Holstein surface absorptance of a clean metal

A free-electron metal whose surface scatters electrons diffusely absorbs infrared light even when there are no collisions in the bulk. Eight problems lead from the Maxwell and Boltzmann equations to the normal-incidence absorptance A = 2/(ω_p τ) + 3v_F/(4c) and apply it to a model of a cold copper film.

Model and conventions

Units are SI. Vacuum fills z < 0 and the metal fills z > 0. A plane wave of angular frequency ω, polarised along x, arrives at normal incidence. Fields and currents are complex amplitudes with the time factor exp(−iωt), a prime means d/dz, and k = ω/c. The incident amplitude is E_i and the incident intensity is I_i = ε₀c|E_i|²/2. A half-space transmits nothing, so the absorptance is A = 1 − |r|², where r is the amplitude reflection coefficient.

The metal is a non-magnetic, degenerate gas of free electrons of density n, mass m and charge −e, with no other source of polarisation. Its Fermi speed, plasma frequency and skin depth are

v_F = ħ(3π²n)^(1/3)/m,   ω_p = √(ne²/(ε₀m)),   δ = c/ω_p.   (1)

The Fermi energy is E_F = mv_F²/2. We take k_BT ≪ E_F and ħω ≪ E_F and describe the electrons by the semiclassical Boltzmann equation, linearised in the field. Bulk collisions are represented by one relaxation time τ, its value at the working frequency and temperature. The mean free path is ℓ = v_Fτ. The surface is flat for the light and diffuse for the electrons: an electron that strikes it leaves with no memory of its incoming direction.

Three dimensionless ratios organise the calculation:

a = 1/(ωτ),   b = ω/ω_p,   η = v_F/(ωδ).   (2)

The ratio η compares the distance an electron travels in one radian of the optical cycle with the skin depth. The definitions give kδ = b, ab = 1/(ω_p τ) and ηb = v_F/c. Maxwell's equations connect the field E(z) with the current density j(z) through

E″ + k²E = −iωμ₀j.   (3)

Problem 1. Absorptance from the slope of the field

Define κ = −E′(0)/E(0), evaluated just inside the metal. Express A and the surface field E(0) through κ, without assuming a shape for E(z).

Solution. In the vacuum E = E_i[exp(ikz) + r exp(−ikz)]. The tangential electric and magnetic fields are continuous, so E and E′ are continuous at z = 0. Hence ik(1 − r)/(1 + r) = −κ, which gives

r = (ik + κ)/(ik − κ).

Since |ik − κ|² − |ik + κ|² = −4k Im κ, and kδ = b,

A = −4b Im(κδ)/|κδ − ib|².   (4)

The surface field is E(0) = E_i(1 + r), with modulus

|E(0)| = 2b|E_i|/|κδ − ib|.   (5)

The task is now to find the complex number κδ. Absorption corresponds to a negative imaginary part.

Problem 2. The bulk term

Suppose that the current at each depth is set by the field at that same depth. Find κ and A for a ≪ 1 and b ≪ 1.

Solution. The drift velocity U of the electrons obeys the Drude equation γU = −eE/m, where

γ = 1/τ − iω = −iω(1 + ia).

The current is j = −neU = σE with σ = ne²/(mγ). Because μ₀ne²/m = 1/δ², we have −iωμ₀σ = 1/[δ²(1 + ia)]. Equation (3) then has the decaying solution E = E₀ exp(−κ₀z), with Re κ₀ > 0 and

κ₀δ = √[1/(1 + ia) − b²] ≈ 1 − ia/2.   (6)

The last form is of first order in the small ratios. To lowest order the denominator of (4) equals 1, so

A_bulk = 2ab = 2/(ω_p τ).   (7)

At the same order, (5) gives |E₀| = 2b|E_i|. For τ → ∞ and b < 1 the root in (6) is real, and the local theory gives no absorption. It contains no information on what happens to an electron at the surface, which is the next piece to add.

Problem 3. A kinetic equation with a diffuse wall

Let u = v_z/v_F be the direction cosine of an electron on the Fermi surface, so that u > 0 means motion away from the surface into the metal. Write the distribution function as

f = f₀ + (−∂f₀/∂ε) m v_x U(z, u),

where f₀ is the Fermi function of the electron energy ε. Find the equation for U, the current, and the boundary conditions.

Solution. With f₁ = f − f₀, the linearised Boltzmann equation is

−iωf₁ + v_z ∂f₁/∂z − eE v_x ∂f₀/∂ε = −f₁/τ.

The magnetic force drops out at this order, because it is perpendicular to the velocity and f₀ is isotropic. Inserting f₁ and dividing by the common factor (−∂f₀/∂ε) m v_x gives

γU + v_F u U′ = −eE/m.   (8)

This is the Drude equation with a transport term added. U(z, u) is the drift velocity along x of the electrons that travel with direction cosine u.

The factor −∂f₀/∂ε confines the current integral to the Fermi surface, where the density of states per unit volume and energy is 3n/(mv_F²). The average of v_x² over the azimuth is v_F²(1 − u²)/2, and the average over u is half the integral from −1 to 1. Therefore

j = −(3ne/4) ∫₋₁¹ (1 − u²) U du.   (9)

If U does not depend on u, the integral of 1 − u² gives 4/3 and we recover j = −neU.

The perturbation f₁ is odd in v_x, so it changes neither the electron density nor the particle flux onto the wall. A diffuse wall therefore sends out the equilibrium distribution. Deep in the metal the perturbation dies away. The conditions are

U(0, u) = 0 for u > 0,   U → 0 for z → ∞.   (10)

Problem 4. Electrons in the skin layer

Solve (8) and (10) in the field E = E₀ exp(−κ₀z) of Problem 2. Find the current for a, b, η ≪ 1.

Solution. A particular solution that follows the field, the driven part, is

U_d = −(eE₀/m) exp(−κ₀z)/(γ − κ₀v_F u).   (11)

The homogeneous equation has the solution exp[−γz/(v_F u)]. Since Re γ > 0, this grows with depth for u < 0 and is excluded. Electrons approaching the surface thus have U = U_d. For u > 0 it decays, and its amplitude is fixed by the wall condition. Departing electrons have U = U_d + U_t, with the transient

U_t = (eE₀/m) exp[−γz/(v_F u)]/(γ − κ₀v_F u).   (12)

Now expand the denominators in κ₀v_F u/γ, which to lowest order equals iηu. In the current of the driven part, the term linear in u integrates to zero between −1 and 1. The quadratic term contains (3/4)∫₋₁¹ (1 − u²)u² du = 1/5, so

j_d = σE[1 + (κ₀v_F/γ)²/5 + …] ≈ σE(1 − η²/5).   (13)

The transient is present for u > 0 and absent for u < 0. To lowest order its current is

j_t = −(3/4)σE₀ ∫₀¹ (1 − u²) exp[−γz/(v_F u)] du.   (14)

At z = 0 this equals −σE₀/2. The total current at the wall is half the Drude value, because the departing half of the electrons has no drift yet. The modulus of each transient decays over the depth ℓu. Its phase turns by one radian over the depth v_F u/ω, which is at most ηδ.

Problem 5. The surface term

Find the field produced by j_t. From it obtain κ to first order in the small ratios, and then A.

Solution. By (13), j_d differs from the local current at order η². To first order, E₀ exp(−κ₀z) therefore still solves (3) with the source j_d. Add to it a field E_t whose source is j_t.

This field varies over lengths of order v_F/ω = ηδ, so E_t″ is of order E_t/(ηδ)². The current that E_t itself drives contributes a term of order E_t/δ² to (3), and k²E_t equals b²E_t/δ². Both are smaller than E_t″ by at least a factor of order η², and we drop them. What remains is E_t″ = −iωμ₀j_t.

Insert (14), use −iωμ₀σ ≈ 1/δ², and integrate twice with E_t → 0 at large depth:

E_t = −[3E₀/(4δ²)] ∫₀¹ (1 − u²)(v_F u/γ)² exp[−γz/(v_F u)] du.   (15)

At the surface we need the two integrals

∫₀¹ (1 − u²)u² du = 2/15,   ∫₀¹ (1 − u²)u du = 1/4.

With v_F/(γδ) ≈ iη they give

E_t(0) = η²E₀/10,   E_t′(0) = (3iη/16)E₀/δ.

The value of the field at the surface changes at second order, but its slope changes at first order. Thus κ = κ₀ − E_t′(0)/E₀ to first order, and with (6)

κδ = 1 − i(a/2 + 3η/16).   (16)

Equation (4), with its denominator again equal to 1 at lowest order, gives A = 2ab + 3ηb/4. In the original variables this is the Holstein absorptance

A = 2/(ω_p τ) + 3v_F/(4c).   (17)

It holds for the free-electron half-space with a diffuse surface at normal incidence, to lowest order under the conditions 1/τ ≪ ω ≪ ω_p and v_F/ω ≪ δ. The second term contains neither τ nor ω, and it survives when bulk scattering vanishes.

Equation (16) has the form of the local result (6) with 1/τ replaced by

1/τ_eff = 1/τ + 3v_F/(8δ).   (18)

Since κ fixes r, a Drude fit to the normal-incidence reflection returns τ_eff in place of τ at this order. The surface term exceeds the bulk term when ℓ > 8δ/3.

Problem 6. Where the energy goes

Derive (17) a second time from the absorbed power per unit area, P = (1/2) Re ∫₀^∞ jE* dz. Use the result to explain how a loss can remain as τ → ∞.

Solution. Multiply (8) by U* and take the real part:

|U|²/τ + (v_F u/2)(|U|²)′ = −(e/m) Re(EU*).

By (9), the right side is what enters Re(jE*). Integrating over depth, with U → 0 at infinity, gives

P = (3/8)mn ∫₋₁¹ (1 − u²) [ (1/τ)∫₀^∞ |U|² dz − (v_F u/2)|U(0, u)|² ] du.   (19)

The first term in the bracket is the loss to bulk collisions. The second is the loss at the wall. By (10) it comes from the arriving electrons, u < 0, and is positive.

To lowest order, (11) and (12) give |U_d| = U₀ exp(−z/δ) and |U_t| = U₀ exp[−z/(ℓu)], where U₀ = e|E₀|/(mω) is the amplitude of the oscillation velocity at the surface. With |E₀| = 2b|E_i|,

U₀ = 2e|E_i|/(mω_p),   nmU₀² = 8I_i/c.

The frequency has cancelled: the surface field grows in proportion to ω, while the velocity per unit field falls as 1/ω. There are three contributions to (19).

(i) Collisions damp the driven motion. Here ∫₀^∞ |U_d|² dz = U₀²δ/2 for every u, so the power is nmU₀²δ/(4τ). Division by I_i gives 2/(ω_p τ).

(ii) Arriving electrons lose their drift at the wall. The power is (3/16)nmv_F U₀² ∫₀¹ (1 − u²)u du = (3/64)nmv_F U₀². Division by I_i gives 3v_F/(8c).

(iii) Departing electrons carry the transient into the metal, where collisions damp it. Here (1/τ)∫₀^∞ |U_t|² dz = U₀²ℓu/(2τ) = U₀²v_F u/2. The angular integral is the same as in (ii), and the contribution is again 3v_F/(8c).

The cross term between U_d and U_t oscillates with depth and adds −2U₀²v_F u a Re[1/(a + ηu − i)] to (1/τ)∫₀^∞ |U|² dz. It is smaller than (iii) by a factor of order a(a + η) and drops out at lowest order. The sum of (i), (ii) and (iii) is (17).

Contribution (ii) needs no bulk collisions. In (iii) the collision rate 1/τ multiplies a depth proportional to τ, so the product stays finite as τ → ∞.

The diffuse wall is essential to both. At a specular wall U(0, u) = U(0, −u), and the wall term of (19) cancels between u and −u. The transient then has the amplitude U_d(0, −u) − U_d(0, u), of modulus 2ηuU₀, so (iii) is reduced by a factor of order η². A specular wall gives no surface term at the order of (17).

Problem 7. The half-space at finite η

Obtain an expression for κ in the same model without expanding in a, b or η. Check that it gives the surface term of (16) for τ → ∞ and small η.

Solution. For an arbitrary field, the solution of (8) and (10) is

U = −[e/(mv_F|u|)] ∫ E(ζ) exp[−γ|z − ζ|/(v_F|u|)] dζ,

where ζ runs from 0 to z for u > 0 and from z to ∞ for u < 0. Inserting this in (9) gives j(z) = ∫₀^∞ S(z − ζ)E(ζ) dζ, with the even kernel

S(z) = [3ne²/(4mv_F)] ∫₀¹ [(1 − u²)/u] exp[−γ|z|/(v_F u)] du.

Its Fourier transform at wave number q is

σ(q) = [3ne²/(4m)] ∫₋₁¹ (1 − u²)/(γ + iqv_F u) du.

Put s = qv_F/ω and t = (1 + ia)/s. Then −iωμ₀σ(q) = F(s)/δ², where

F(s) = (3/4) ∫₋₁¹ (1 − u²)/(1 + ia − su) du
     = [3/(4s)] [2t + (1 − t²) ln((t + 1)/(t − 1))].   (20)

The closed form follows from 1 − u² = (1 − t²) + (t − u)(t + u). All logarithms take their principal values.

Equation (3) is now a Wiener–Hopf equation on the half-line z > 0. Define K(q) = −iωμ₀σ(q) − k². The Reuter–Sondheimer formula for its decaying solution is κ = (1/π)∫₀^∞ ln[1 + K(q)/q²] dq. It requires an even kernel, no zero of q² + K(q) at real q, and a continuous logarithm that vanishes at large q. For a > 0 the integral in (20) has a negative imaginary part at every real s, so these conditions are met. In our variables,

κδ = [1/(πη)] ∫₀^∞ ln[1 + η²(F(s) − b²)/s²] ds.   (21)

For the check, let a → 0 from above and take b ≪ 1. For s < 1, F is real and at least 1, so the logarithm is real. For s > 1 the pole at u = 1/s lies inside the range of integration. It belongs to electrons with qv_z = ω, which keep in step with that Fourier component of the field, and it gives

Im F = −[3π/(4s)](1 − 1/s²).

For small η and s > 1, the logarithm in (21) can be expanded to first order. Then

Im(κδ) = −(3η/4) ∫₁^∞ (1/s³ − 1/s⁵) ds = −3η/16,

in agreement with (16). The leading real part comes from s of order η, where F ≈ 1. It equals 1, because ∫₀^∞ ln(1 + η²/s²) ds = πη.

Problem 8. A cold copper film at 10 µm

A copper film of thickness d = 2 µm is held at 10 K and lit at normal incidence at a vacuum wavelength of 10 µm. Represent it by the model above, with the free electron mass, a diffuse surface, an assumed density n = 8.5 × 10²⁸ m⁻³ and an assumed relaxation time τ = 200 fs. The results are those of this model metal. Examine the premises, evaluate (17), compare it with (21), and find the absorptance left in a half-space of this metal when bulk scattering is removed.

Solution. Equation (1) and the wavelength give

v_F = 1.57 × 10⁶ m/s
E_F = 7.05 eV
ω_p = 1.64 × 10¹⁶ s⁻¹
ω = 1.88 × 10¹⁴ s⁻¹
δ = 18.2 nm
ℓ = 315 nm
v_F/ω = 8.36 nm

The ratios k_BT/E_F = 1.2 × 10⁻⁴ and ħω/E_F = 0.018 are small, as the kinetic description requires. The film is 110 skin depths thick. A transient reaches the back face with at most the fraction exp(−d/ℓ) = 0.0017 of its initial amplitude. We therefore treat the film as a half-space.

The three ratios (2) are

a = 0.0265,   b = 0.0115,   η = 0.459.

The two terms of (17) are

2/(ω_p τ) = 0.0608 %,   3v_F/(4c) = 0.394 %,

and their sum is A = 0.455 %. The mean free path exceeds the crossover length 8δ/3 = 48.6 nm, so the surface term is the larger one. It supplies 87 % of the sum. By (18), the apparent Drude relaxation time is τ_eff = 26.7 fs, against the 200 fs that describes the bulk of the model.

The ratios a and b are small, but η is close to one half, so the expansion in η needs a check. Numerical integration of (21) with (20) gives

Re(κδ) = 0.977,   Im(κδ) = −0.0916,

where (16) has 1 and −0.0993. Inserted in (4), the integrated value gives A = 0.435 %. This lies 4.4 % below the value from (17), which measures the error of the lowest-order formula for these parameters.

Finally let τ → ∞ in a half-space of the model metal. The local theory of Problem 2 then predicts total reflection. Equation (17) leaves the surface term, 0.394 %, and (21) with (4) gives 0.378 % at the actual value of η. With bulk scattering removed, the model half-space still absorbs 87 % of what it absorbs at τ = 200 fs, and this remaining loss is due to its diffuse surface.

How far can a longer relaxation time lower the absorptance? The figure shows the lowest-order result (17) and its bulk term against τ for the model half-space at fixed density n = 8.5 × 10²⁸ m⁻³, with one point for (21) and (4) at τ = 200 fs and a wavelength of 10 µm. The bulk term falls as 1/τ and drops below the surface term at τ = 31 fs, where ℓ = 8δ/3, while the sum levels off at the surface term, 0.394 %.

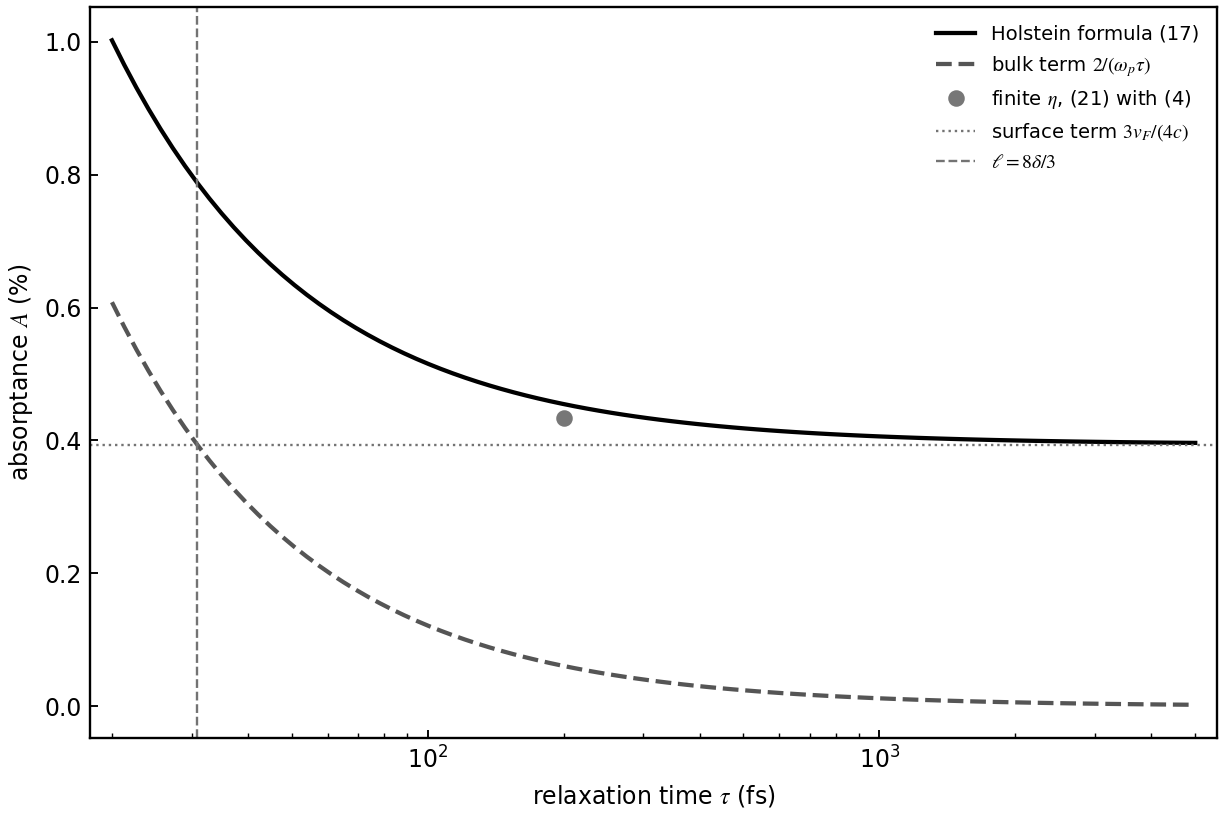

